**The result and its terms.** A lever has stiffness $k$, mass $m$, angular frequency $\omega_0=\sqrt{k/m}$, quality factor $Q$ and temperature $T$. A feedback loop keeps it swinging with constant amplitude $A$, so that $\langle z^2\rangle=A^2/2$. The smallest detectable force gradient is

$$\delta F'_{\rm th}=\sqrt{\frac{4k\,k_BT\,B}{\omega_0Q\langle z^2\rangle}} .$$

"Smallest detectable" means equal to the rms noise of the gradient record. $B$ is the width in hertz of an ideal low-pass filter, $0\le f\le B$, behind the frequency demodulator, with $2\pi B\ll\omega_0$. Spectral densities $S$ are one-sided and per hertz. $F'=dF/dz$ is taken as constant over the swing, with $|F'|\ll k$.

The assumption examined here is that thermal noise dominates: the recorded frequency is treated as the lever's own frequency, free of readout noise.

**Comment 1: where the thermal force comes from.** The damping force is $-(m\omega_0/Q)\dot z$. A white force of density

$$S_F=\frac{4k_BT\,m\omega_0}{Q}=\frac{4k\,k_BT}{\omega_0Q}$$

gives the undriven lever the mean square $k_BT/k$ required by equipartition. With $x=\omega/\omega_0$ the check is

$$\frac{S_F\,\omega_0}{2\pi k^2}\int_0^\infty\frac{dx}{(1-x^2)^2+x^2/Q^2}=\frac{S_F\,\omega_0}{2\pi k^2}\,\frac{\pi Q}{2}=\frac{k_BT}{k}.$$

**Comment 2: how a force becomes a frequency.** Write $z=A\cos\varphi$ and $\dot z=-\omega_0A\sin\varphi$. For any force $f$ added to the spring force, the equation of motion becomes

$$\dot A=-\frac{f\sin\varphi}{m\omega_0},\qquad \dot\varphi=\omega_0-\frac{f\cos\varphi}{m\omega_0A}.$$

Three forces matter, each averaged over a cycle:

- The gradient force $f=F'z$ gives $\delta\omega=-\omega_0F'/(2k)$. A frequency error $\delta\omega$ is therefore read as a gradient error of size $2k|\delta\omega|/\omega_0$.
- Damping lowers $A$ at the rate $\omega_0A/(2Q)$ and leaves the mean frequency unchanged.
- A drive $f=-D\sin\varphi$, in phase with the velocity, balances this loss when $D=kA/Q$.

**Comment 3: the factor of two in the thermal term.** The phase responds to $F_{\rm th}\cos\varphi$. Noise at $\omega_0+2\pi f$ and at $\omega_0-2\pi f$ is shifted to the same low frequency $f$. Each sideband arrives with half its amplitude, hence a quarter of its power. The two are independent, so the density of the product is $S_F/2$. Then

$$S_{F'}^{\rm th}=\left(\frac{2k}{\omega_0}\right)^2\frac{S_F}{2m^2\omega_0^2A^2}=\frac{2S_F}{A^2}=\frac{S_F}{\langle z^2\rangle}.$$

Multiplication by $B$ and a square root give the stated result.

**Comment 4: where the assumption enters.** Comment 3 gives the noise of $\dot\varphi$, the true lever phase rate. The instrument records the phase of $z+n$, where $n$ is the displacement noise of the readout. Equating the two records sets $n=0$.

Now keep $n$, with white density $S_n$ near $\omega_0$, independent of the thermal force and exerting no force on the lever by itself. To first order, a phase error $\nu$ changes the signal by $-A\nu\sin\varphi$. Demodulation therefore assigns to $n$ the error $\nu=-(2/A)\,[n\sin\varphi]_{\rm low}$, where the bracket keeps the low-frequency part. The sideband count of Comment 3 gives

$$S_\nu=\frac{4}{A^2}\,\frac{S_n}{2}=\frac{S_n}{\langle z^2\rangle}.$$

**Comment 5: the readout error acts twice.** The recorded phase is $\varphi+\nu$, so the recorded frequency contains $\dot\nu$. In addition, let the loop take its drive phase from this same record, without delay in the band. The drive is then $-D\sin(\varphi+\nu)$, and the average of Comment 2 gives the lever a real frequency change

$$\dot\varphi-\omega_0=\frac{\omega_0}{2Q}\,\nu .$$

The two contributions come from one $\nu$ and must be added before squaring. At frequency $f$ the sum is $(\omega_0/2Q+2\pi i f)\,\nu$, whose parts are a quarter cycle apart. Hence

$$S_{F'}^{\rm read}(f)=\frac{4k^2}{\omega_0^2}\left[\left(\frac{\omega_0}{2Q}\right)^2+(2\pi f)^2\right]\frac{S_n}{\langle z^2\rangle}.$$

**Comment 6: the correction.** Integrating both densities from 0 to $B$ gives

$$\delta F'=\delta F'_{\rm th}\sqrt{1+r},\qquad r=\frac{kS_n}{4k_BT}\left[\frac{\omega_0}{Q}+\frac{16\pi^2QB^2}{3\omega_0}\right].$$

The first correction is thus

$$\delta F'\simeq\delta F'_{\rm th}\left(1+\frac r2\right).$$

This overshoots the square root by less than $r^2/8$, because

$$1+\frac r2-\sqrt{1+r}=\frac{r^2/4}{1+r/2+\sqrt{1+r}}$$

and the denominator exceeds 2 for $r>0$. "Thermal noise dominates" now has a definite meaning: $r\ll1$.

**Comment 7: size for a soft magnetic-force lever.** Take a lever of 3 N/m in vacuum at 300 K, with $B=$ 100 Hz. The model assumes a resonance frequency $\omega_0/2\pi$ of 75 kHz, $Q=$ 30000, an rms swing of 10 nm and a readout density $S_n$ of 0.01 pm²/Hz. The numbers below belong to this model lever.

The thermal limit is 1.88 × 10⁻⁶ N/m. The readout gives $r=$ 0.0607, so the first correction raises the limit by 3.04 percent. The square root gives 2.99 percent.

Of the two terms in $r$, the loop term $\omega_0/Q$ contributes 2.84 × 10⁻⁵ and the differentiated readout noise contributes 0.0607. The correction in this model therefore comes mainly from differentiation.

Doubling the bandwidth twice, with all else fixed, gives:

| $B$ (Hz) | $r$ | $1+r/2$ | $\sqrt{1+r}$ | $\delta F'$ (N/m) |
|---|---|---|---|---|
| 100 | 0.0607 | 1.03 | 1.03 | 1.93 × 10⁻⁶ |
| 200 | 0.243 | 1.12 | 1.11 | 2.96 × 10⁻⁶ |
| 400 | 0.971 | 1.49 | 1.40 | 5.26 × 10⁻⁶ |

The last column uses the square root. Readout and thermal variances are equal at $r=1$, which for $4k_BT/(kS_n)>\omega_0/Q$ occurs at

$$B_1=\sqrt{\frac{3\omega_0}{16\pi^2Q}\left(\frac{4k_BT}{kS_n}-\frac{\omega_0}{Q}\right)} .$$

For the model lever $B_1$ is 406 Hz.

The corrected limit follows the thermal one in a narrow band and bends away from it as $B$ approaches $B_1$, beyond which the first correction clearly overshoots the square root. The curves show $\delta F'_{\rm th}$, $\delta F'_{\rm th}\sqrt{1+r}$ and $\delta F'_{\rm th}(1+r/2)$ against $B$ for the model lever, with $k=$ 3 N/m, $T=$ 300 K, $\omega_0/2\pi=$ 75 kHz, $Q=$ 30000, an rms swing of 10 nm and $S_n=$ 0.01 pm²/Hz held fixed.

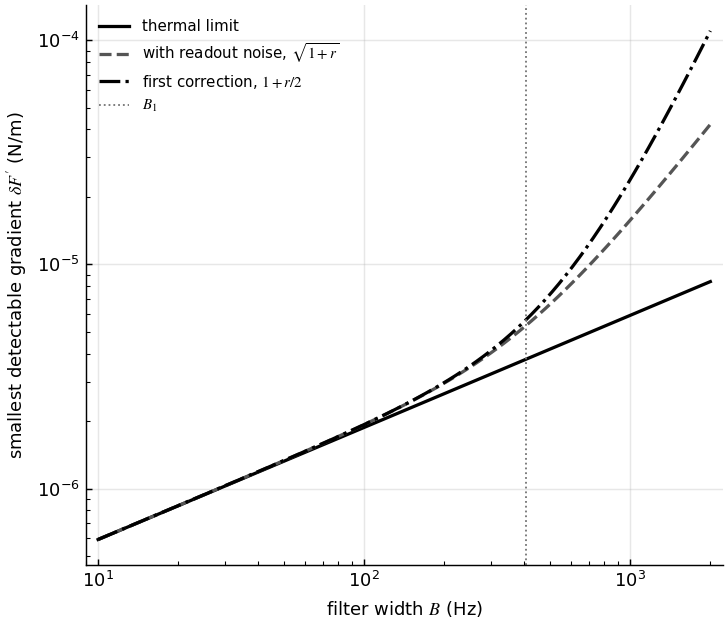

**Comment 8: what amplitude and $Q$ can repair.** The mean square $\langle z^2\rangle$ has cancelled from $r$. A larger swing lowers the thermal and readout parts of $\delta F'$ by the same factor, so it improves the limit without making the thermal assumption any better.

A larger $Q$ acts differently. At fixed $k$, $\omega_0$, $T$, $B$, $S_n$ and $\langle z^2\rangle$, the thermal formula tends to zero as $Q\to\infty$, whereas the corrected result tends to

$$\delta F'_\infty=\frac{4\pi kB}{\omega_0}\sqrt{\frac{S_nB}{3\langle z^2\rangle}} .$$

For the model lever this floor is 4.62 × 10⁻⁷ N/m. It scales as $B^{3/2}$, while the thermal limit scales as $B^{1/2}$. A narrower filter therefore lowers the floor faster than it lowers the thermal limit.